# Odd-even relaxation and tomographic transport in a two-dimensional Fermi gas

**Result.** In a degenerate two-dimensional electron gas with a circular Fermi line, binary collisions relax even angular harmonics of the distribution at a rate proportional to $T^2/T_F$. Odd harmonics with $m\ge 3$ relax at a rate proportional to $m^4\ln m\;T^4/T_F^3$ for large $m$. With even rate $\gamma$ and odd rates $\gamma' m^4$, the transverse viscosity at wave number $k$ scales as $k^{-1/3}$ and the conductivity as $k^{-5/3}$ when $\sqrt{\gamma\gamma'}\ll vk\lesssim\gamma$.

**Conventions and premises.** The band is $\varepsilon=vp$, with Fermi momentum $p_F=\hbar k_F$, Fermi energy $E_F=vp_F=k_BT_F$, and $\tau=T/T_F\ll1$. The reduced energy is $\kappa=(\varepsilon-E_F)/E_F$. Collisions $1,2\to1',2'$ conserve energy and momentum and stay in this band. Their transition weight $w$ is assumed constant. Impurities and phonons are left out. Sums over outgoing states count both orders of $1',2'$. The harmonic sums are written with
$$O_n=\sum_{j=1}^{n}\frac1{2j-1},\qquad O_0=0 .$$

## Problem 1. Collisions on the Fermi circle

**Statement.** If all four momenta lie on the Fermi circle, the collision is forward ($\mathbf p_1'=\mathbf p_1$), swap ($\mathbf p_1'=\mathbf p_2$) or head-on ($\mathbf p_2=-\mathbf p_1$, $\mathbf p_2'=-\mathbf p_1'$). Prove this, and show that odd harmonics $e^{im\theta}$ are unchanged by all three.

**Solution.** Write $\mathbf p_{1,2}=\mathbf P/2\pm\mathbf q$. Equal lengths require $\mathbf P\cdot\mathbf q=0$, and the radius then gives $q^2=p_F^2-P^2/4$. For $\mathbf P\neq0$ this fixes $\mathbf q$ up to its sign. The outgoing pair has the same $\mathbf P$, so it is the incoming pair in one of two orders: forward or swap. For $\mathbf P=0$ the direction of $\mathbf q$ is free, which is the head-on case.

Let $X=\chi_1+\chi_2-\chi_{1'}-\chi_{2'}$ with $\chi=e^{im\theta}$. Forward and swap collisions give $X=0$ for every $m$. A head-on collision that turns the pair from angle $0$ to $\varphi$ gives
$$X=\left[1+(-1)^m\right]\left(1-e^{im\varphi}\right).$$
This vanishes for odd $m$. For even $m$, $|X|^2=8(1-\cos m\varphi)$.

## Problem 2. Even rates

**Statement.** Even harmonics decay at rates proportional to $T^2$, with
$$\frac{\gamma_m}{\gamma_2}=O_{m/2}\qquad(m=2,4,\dots).$$

**Solution.** Write $f=f_0+f_0(1-f_0)\chi$. Multiplying the linearised Boltzmann equation by $\chi^*$ and symmetrising over the four particles gives the decay rate of a mode,
$$\gamma[\chi]=-\frac12\frac{d}{dt}\ln\sum f_0(1-f_0)|\chi|^2=\frac{\frac14\sum w\,f_1f_2(1-f_{1'})(1-f_{2'})\,|X|^2}{\sum f_0(1-f_0)|\chi|^2},$$
where the upper sum contains the conservation laws and $f_i$ stands for $f_0$ at particle $i$.

Momentum conservation removes $\mathbf p_2'=\mathbf p_2-\mathbf Q$, with $\mathbf Q=\mathbf p_1'-\mathbf p_1$. Energies replace the components of $\mathbf p_2$. The gradients of $\varepsilon_2$ and $\varepsilon_{2'}$ with respect to $\mathbf p_2$ are velocities of size $v$ that enclose the angle $\varphi$ up to sign or supplement, so
$$d^2p_2=\frac{d\varepsilon_2\,d\varepsilon_{2'}}{v^2|\sin\varphi|}.$$
Given $\mathbf p_1$ and $\mathbf p_1'$ there are two solutions, $\mathbf p_2\approx-\mathbf p_1$ (head-on) and $\mathbf p_2\approx\mathbf p_1'$ (swap). Interchanging $1'$ and $2'$ turns swaps into forward collisions of equal total weight. Hence
$$\gamma[\chi]=\Gamma\int_0^{2\pi}\frac{d\varphi}{|\sin\varphi|}\left(\langle|X_h|^2\rangle+2\langle|X_s|^2\rangle\right).\tag{1}$$
The brackets average over the thermal energies. Four energy integrals and one energy delta function give $T^3$ above, and the norm gives $T$ below, so $\Gamma\propto T^2$. Leading terms are defined by cutting out small intervals around $\varphi=0,\pi$, letting $\tau\to0$, and then closing the intervals.

For even $m$ the head-on term alone remains at leading order. With $m=2n$,
$$\int_0^\pi\frac{1-\cos2n\varphi}{\sin\varphi}\,d\varphi=2\sum_{j=1}^n\int_0^\pi\sin(2j-1)\varphi\,d\varphi=4O_n .\tag{2}$$
Equation (1) becomes $\gamma_m=64\,\Gamma\,O_{m/2}$, and $\gamma_2=64\,\Gamma$.

## Problem 3. What thermal smearing does to odd harmonics

**Statement.** For odd $m$ take the mode $\chi_m=e^{im\theta}(1+m^2\kappa)$. To first order in the reduced energies its head-on collisions give
$$\langle|X_h|^2\rangle=\frac{16\pi^2}{5}\tau^2g_m(\varphi),\qquad g_m=\left(m^2-\frac{m\sin m\varphi}{\sin\varphi}\right)^2+\frac{m^2(\cos\varphi-\cos m\varphi)^2}{\sin^2\varphi}.$$

**Solution.** Put the momenta $1,2,1',2'$ at the angles $0,\ \pi+\alpha,\ \varphi,\ \varphi+\pi+\beta$. Let $A=\kappa_1-\kappa_2$ and $B=\kappa_{1'}-\kappa_{2'}$. Momentum conservation to first order gives
$$\alpha=\frac{A\cos\varphi-B}{\sin\varphi},\qquad \beta=\frac{A-B\cos\varphi}{\sin\varphi}.$$
The pair is no longer exactly antiparallel, and the cancellation of Problem 1 leaves
$$X_h=m^2A-im\alpha-e^{im\varphi}(m^2B-im\beta).$$
Exchange of particles 1 and 2 reverses $A$ alone, so $\langle AB\rangle=0$, and
$$\langle|X_h|^2\rangle=\left(\langle A^2\rangle+\langle B^2\rangle\right)g_m .$$

*Thermal averages.* Let $y=(\varepsilon-E_F)/k_BT$ for incoming particles and minus this quantity for outgoing ones. The weight becomes $\prod_i f(y_i)\,\delta(\sum_i y_i)$ with $f(y)=1/(e^y+1)$, symmetric in all four variables. Since $\sum_i y_i=0$, $\langle y_iy_j\rangle=-\langle y_i^2\rangle/3$ for $i\ne j$, and so $\langle(y_1-y_2)^2\rangle=2\langle(y_1+y_2)^2\rangle$. The convolution $\int f(y)f(z-y)\,dy=z/(e^z-1)$ then yields
$$\langle(y_1+y_2)^2\rangle=\frac{\int z^4\sinh^{-2}(z/2)\,dz}{\int z^2\sinh^{-2}(z/2)\,dz}=\frac{4\pi^2}5 .$$
Hence $\langle A^2\rangle=\langle B^2\rangle=8\pi^2\tau^2/5$, which proves the statement.

*Why the energy factor is $m^2$.* With $1+c\kappa$ in place of $1+m^2\kappa$, the first bracket of $g_m$ becomes $(c-m\sin m\varphi/\sin\varphi)^2$. It tends to $(c-m^2)^2$ at $\varphi\to0$, and the weight $1/|\sin\varphi|$ makes (1) diverge logarithmically unless $c=m^2$. For $m=1$ the mode is $e^{i\theta}p/p_F$, the conserved momentum, and $g_1=0$.

## Problem 4. Odd rates

**Statement.** For odd $m$,
$$\frac{\gamma_m}{\gamma_2}=\frac{\pi^2}{5}\left(\frac{T}{T_F}\right)^2I_m,\qquad I_m=4m^4O_{(m-1)/2}-m^2(m-1)^2 .\tag{3}$$

**Solution.** *Swap collisions.* Put $1,2,1',2'$ at $0,\ \varphi+\alpha,\ \varphi,\ \beta$. Energy conservation gives $\kappa_1-\kappa_{2'}=\kappa_{1'}-\kappa_2\equiv A_s$, and momentum conservation gives $\alpha=-\beta=A_s\tan(\varphi/2)$. Then
$$|X_s|^2=4A_s^2\left[m^2\sin\frac{m\varphi}2-m\tan\frac\varphi2\cos\frac{m\varphi}2\right]^2 .$$
In the variables of Problem 3, $A_s$ is a sum of two $y$ times $\tau$, so $\langle A_s^2\rangle=4\pi^2\tau^2/5$. Averaging the squared bracket over $\varphi$ and $\pi-\varphi$, with $\tan\frac\varphi2+\cot\frac\varphi2=2/\sin\varphi$, turns it into $g_m/2$. The term $2\langle|X_s|^2\rangle$ in (1) therefore contributes as much as the head-on term, and
$$\gamma_m=\Gamma\,\frac{64\pi^2\tau^2}{5}\,I_m,\qquad I_m=\int_0^\pi\frac{g_m}{\sin\varphi}\,d\varphi .$$
Division by $\gamma_2=64\,\Gamma$ gives the prefactor in (3).

*The integral.* Expand
$$g_m=m^4-2m^3\frac{\sin m\varphi}{\sin\varphi}+m^2\,\frac{2-\sin^2\varphi-2\cos\varphi\cos m\varphi}{\sin^2\varphi}.$$
Cut the range near both ends and let $L=\int d\varphi/\sin\varphi$ over the cut range. Terms that vanish with the cut are dropped. Put $m=2n+1$.

1. Equation (2) reads $\int\cos(2n\varphi)/\sin\varphi\;d\varphi=L-4O_n$.
2. From $\sin(m+2)\varphi-\sin m\varphi=2\sin\varphi\cos(m+1)\varphi$, summation over $n$ gives
$$\int\frac{\sin m\varphi}{\sin^2\varphi}\,d\varphi=mL-4mO_n+2(m-1).$$
3. Let $K_n=\int(1-\cos2n\varphi)/\sin^3\varphi\;d\varphi$. Then $K_{n+1}-K_n$ is twice the integral in step 2 and $K_0=0$, so $K_n=2n^2L-(8n^2-2)O_n+6n^2$.
4. The last term of $g_m/\sin\varphi$ integrates to
$$m^2(K_n+K_{n+1}-L)=m^2\left(m^2L-4m^2O_n+3m^2-2m-1\right).$$

In the sum $L$ cancels, and the rest is $I_m$ as stated.

For $m=1$ the rate is zero. For $m=3$, $I_3=$ 288. Since $O_n$ grows as $\frac12\ln n$, $I_m$ grows as $2m^4\ln m$. With $\gamma_2\propto T^2/T_F$ the odd rates are proportional to $T^4/T_F^3$.

## Problem 5. Transverse response

**Model.** Take one rate $\gamma=\gamma_2$ for all even harmonics, and $\gamma' m^2(m^2-1)$ for odd ones. This form conserves momentum and grows as $m^4$. The logarithm in $I_m$ is replaced by its value at $m=3$, so that $\gamma'=\gamma_3/[3^2(3^2-1)]$, which by (3) is
$$\gamma'=\frac{4\pi^2}5\tau^2\gamma .\tag{4}$$
The factor $I_m/[m^2(m^2-1)]$ is 4 at $m=3$ and 7.64 at $m=$ 21; the model holds it at 4.

**Statement.** A force $F e^{ikx}$ along $y$ drives $\delta f=-f_0'\,\psi(\theta)e^{ikx}$, whose odd part obeys
$$\frac{v^2k^2}{\gamma}\cos^2\theta\,\psi_o+\gamma'\left(\partial_\theta^4+\partial_\theta^2\right)\psi_o=Fv\sin\theta .\tag{5}$$
For $\Lambda=v^2k^2/(\gamma\gamma')\to0$ the viscosity is $\nu_0=v^2/(4\gamma)$.

**Solution.** The stationary equation is $ikv\cos\theta\,\psi+C\psi=Fv\sin\theta$, where $C$ multiplies each harmonic by its rate. The source is odd under $\theta\to-\theta$, so $\psi$ contains sines alone and no density harmonic $m=0$. The factor $\cos\theta$ couples even and odd harmonics. The even part of the equation gives $\psi_e=-(ikv/\gamma)\cos\theta\,\psi_o$. Insertion into the odd part gives (5), because $\partial_\theta^4+\partial_\theta^2$ multiplies $\sin m\theta$ by $m^2(m^2-1)$.

Let $a$ be the coefficient of $\sin\theta$ in $\psi_o$. A drift velocity $u$ corresponds to $a=p_Fu$. The force balance $(p_F/v)\,\nu k^2u=F$ defines
$$\nu(k)=\frac{Fv}{k^2a}.$$
With density $n$ and charge $q$, the current is $qnu$ and the force is $q$ times the field, so
$$\sigma(k)=\frac{q^2nv}{p_F\,\nu(k)\,k^2}.\tag{6}$$
In the sine basis $m=1,3,5,\dots$ equation (5) is a matrix equation with
$$M=\Lambda\,c+\mathrm{diag}\left[m^2(m^2-1)\right].$$
Here $c$ represents $\cos^2\theta$: it has $\frac12$ on the diagonal, $\frac14$ beside it, and $c_{11}=\frac14$. Hence
$$\frac{\nu(k)}{\nu_0}=\frac{4}{\Lambda\,(M^{-1})_{11}} .\tag{7}$$
For $\Lambda\to0$ the entry $M_{11}=\Lambda/4$ decides, since all other diagonal entries stay finite. Then $(M^{-1})_{11}\to4/\Lambda$ and $\nu\to\nu_0$.

## Problem 6. The tomographic power laws

**Statement.** For $\Lambda\to\infty$,
$$\frac{\nu(k)}{\nu_0}\to\frac{2\pi}{b}\,\Lambda^{-1/6},\qquad b=\frac{\pi}{6^{2/3}}\,\frac{\Gamma(1/6)}{\Gamma(5/6)},\tag{8}$$
where $\Gamma(\cdot)$ is the gamma function. Hence $\nu\propto k^{-1/3}$ and $\sigma\propto k^{-5/3}$.

**Solution.** The first term of (5) vanishes at $\theta=\pm\pi/2$, where particles move along the wave fronts. Near $\theta=\pi/2$ put $\theta=\pi/2+\ell y$ with $\ell=\Lambda^{-1/6}$, and
$$\psi_o=\frac{F\gamma}{vk^2\ell^2}\,\Phi(y).$$
At leading order in $\ell$, (5) becomes
$$\Phi''''+y^2\Phi=1 ,$$
because the second derivative and the correction to $\cos^2\theta\approx\ell^2y^2$ are smaller by $\ell^2$. At large $|y|$, $\Phi\to1/y^2$, which joins the solution $\psi_o=F\gamma\sin\theta/(vk^2\cos^2\theta)$ outside the layer.

The Fourier transform $\hat\Phi(s)=\int\Phi\,e^{-isy}dy$ satisfies $-\hat\Phi''+s^4\hat\Phi=2\pi\delta(s)$. For $s>0$ the decaying solution is proportional to
$$U(s)=\sqrt s\,K_{1/6}(s^3/3),$$
and the delta function requires $\hat\Phi'(0^+)=-\pi$. The small-argument form of the Bessel function gives $U(0)=\frac12\Gamma(\frac16)6^{1/6}$ and $U'(0)=\frac12\Gamma(-\frac16)6^{-1/6}$. With $\Gamma(-\frac16)=-6\,\Gamma(\frac56)$,
$$\int\Phi\,dy=\hat\Phi(0)=-\pi\,\frac{U(0)}{U'(0)}=b=4.69.$$

The layers at $\pm\pi/2$ contribute equally to $a=\frac1\pi\int\psi_o\sin\theta\,d\theta$. The region outside contributes less by a factor of order $\ell$. Therefore
$$a\to\frac{2b}{\pi}\,\frac{F\gamma}{vk^2\ell},\qquad \nu=\frac{Fv}{k^2a}\to\frac{\pi}{2b}\,\frac{v^2}{\gamma}\,\ell ,$$
which is (8). Since $\Lambda\propto k^2$, $\nu\propto k^{-1/3}$, and (6) gives $\sigma\propto k^{-2+1/3}=k^{-5/3}$.

The plot below shows $\nu(k)/\nu_0$ against $\Lambda$ on logarithmic axes, from (7) with 100 odd harmonics kept and from the asymptote (8). The matrix result leaves the plateau $\nu=\nu_0$ as $\Lambda$ grows and approaches the straight line of slope $-1/6$ from above.

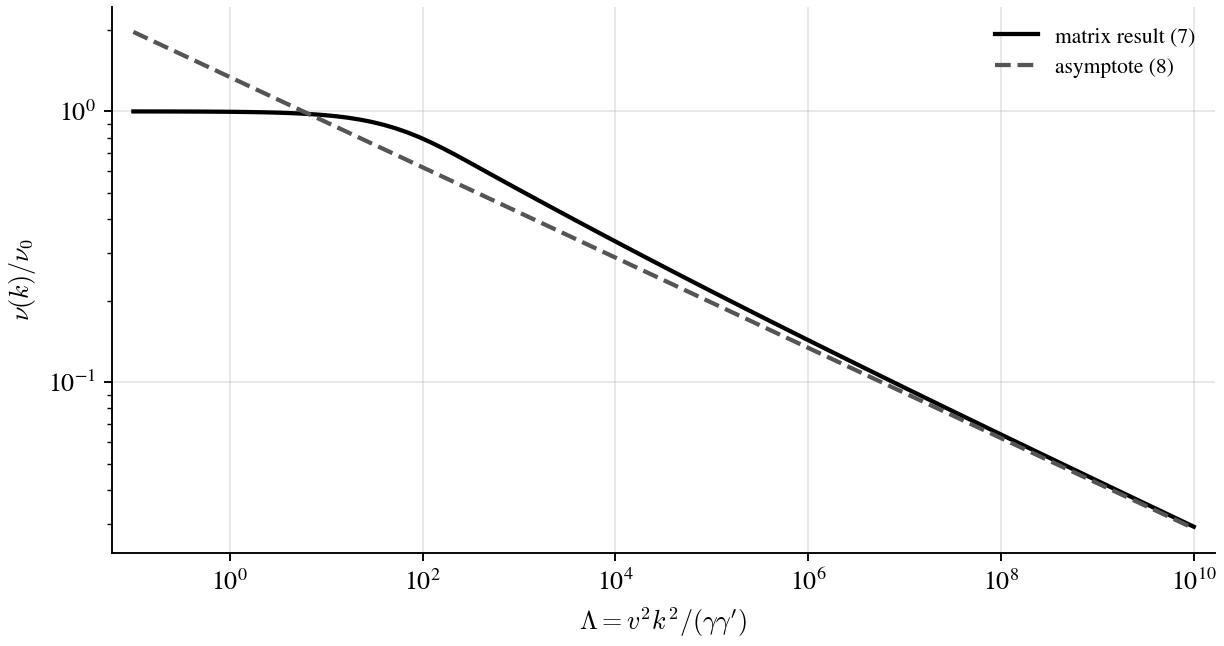

The harmonics that matter have $m\sim1/\ell$ and relax at about $\gamma'\Lambda^{2/3}$. For $vk\le\gamma$ and $\gamma'\le\gamma$ this is at most $\gamma^{2/3}\gamma'^{1/3}\le\gamma$. The premise of slow odd harmonics is thus kept in the range named at the start.

## Problem 7. Graphene below 100 K

**Statement.** Apply the model to graphene with $n=$ 10¹² cm$^{-2}$. Take an assumed band velocity $v=$ 10⁶ m/s and the assumed even rate $\gamma_2=\lambda(k_BT)^2/(\hbar E_F)$ with $\lambda=$ 1. Find where the odd-even hierarchy holds and how far the viscosity falls at $vk=\gamma_2$.

**Solution.** Two spins and two valleys give $k_F=\sqrt{\pi n}$. Then $E_F=\hbar vk_F=$ 117 meV and $T_F=$ 1350 K. By (3) the leading terms satisfy $\gamma_3<\gamma_2$ for
$$T<T_F\sqrt{\frac{5}{\pi^2I_3}},$$
which is 56.8 K. In this model the hierarchy therefore covers the lower part of the range below 100 K.

At $vk=\gamma_2$, equation (4) gives $\Lambda=\gamma/\gamma'=5/(4\pi^2\tau^2)$. The table compares $\nu/\nu_0$ from (7), with 100 odd harmonics kept, with the asymptote (8).

| $T$ (K) | $\gamma_2$ (s$^{-1}$) | $\gamma_3$ (s$^{-1}$) | $\Lambda$ | $\nu/\nu_0$, (7) | $\nu/\nu_0$, (8) |
|---|---|---|---|---|---|
| 2 | 3.87 × 10⁸ | 4.80 × 10⁵ | 5.80 × 10⁴ | 0.239 | 0.215 |
| 10 | 9.67 × 10⁹ | 3.00 × 10⁸ | 2320 | 0.437 | 0.368 |
| 40 | 1.55 × 10¹¹ | 7.68 × 10¹⁰ | 145 | 0.746 | 0.584 |

Cooling raises $\Lambda$ at $vk=\gamma_2$ and so widens the tomographic range. At 2 K, the mean exponent of $\nu(k)$ between $vk=\gamma_2/2$ and $vk=\gamma_2$ is −0.370 from (7), against $-1/3$ in the limit. By (6) the exponent of $\sigma(k)$ is then −1.63, against $-5/3$.

At 10 K, $vk=\gamma_2$ corresponds to a wavelength of 650 µm, and (6) with (7) gives $\sigma=$ 3.36 × 10⁵ in units of $e^2/h$. These values belong to the model with the assumed $v$, $\lambda$ and constant $w$.